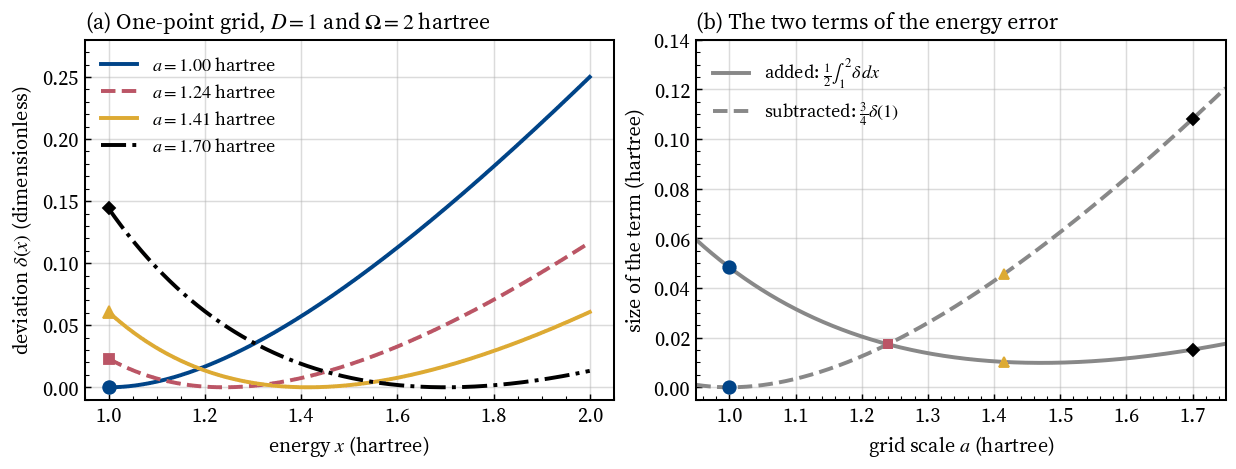

A calculation can use a poor grid and still return the exact energy. The dashed red curve in panel (a) shows how.

The system is a model with a single electronic excitation, its numbers chosen for easy arithmetic. Without coupling, the excitation costs $D=1$ hartree; the electrons' mutual repulsion raises this to $\Omega=2$. In the random-phase approximation, the correlation energy is half of this rise, minus half of what the repulsion would give if the excitation did not respond to it. That makes $\frac12(1-\frac32)=-\frac14$ hartree.

The same energy can be written as an integral over frequency, here replaced by a single point at zero frequency whose weight is proportional to a scale $a$. To test such a grid, give it a bell-shaped curve of width $x$ and area exactly 1. The deviation $\delta(x)$ is the amount by which the grid misses that area. (It includes a point at infinite frequency, which adds nothing to the energy.)

Every curve in panel (a) touches zero once and is positive everywhere else. Yet the energy error can vanish, because the energy is a difference, and its error is one too: half the area under the curve, minus three quarters of its height at the left edge. Since the energy range is 1 hartree wide, the area has the same numerical value as the average height. The error is therefore zero when a curve's average height is one and a half times its height at the left edge.

The blue curve starts at zero, so its average is too large and the error is positive. The yellow curve is nowhere higher than at its left edge, so its average is too small and the error is negative. Somewhere between these two scales the error must pass through zero.

Panel (b) shows where. At the red square the two terms are equal, and its height tells how large a mistake is being cancelled.

The place can also be found from the outer markers alone. At $a=1.00$ the solid line lies about 0.048 hartree above the dashed one; at $a=1.70$ it lies about 0.093 below. Both lines bend, but the gap between them changes at a constant rate, because the estimate is one fixed number times a weight proportional to $a$. The gap thus closes after a fraction $0.048/(0.048+0.093)=0.34$ of the way, at $a\approx1.24$.

The yellow curve has the smallest worst deviation of any scale, with both ends equally high. Its energy is nevertheless off by about 0.035 hartree. A low curve only limits the error; a balanced one removes it. That balance belongs to one strength of repulsion. If the repulsion raised the excitation only to 1.5 hartree, the area would lose the high right-hand part of the red curve, and the subtracted term would win.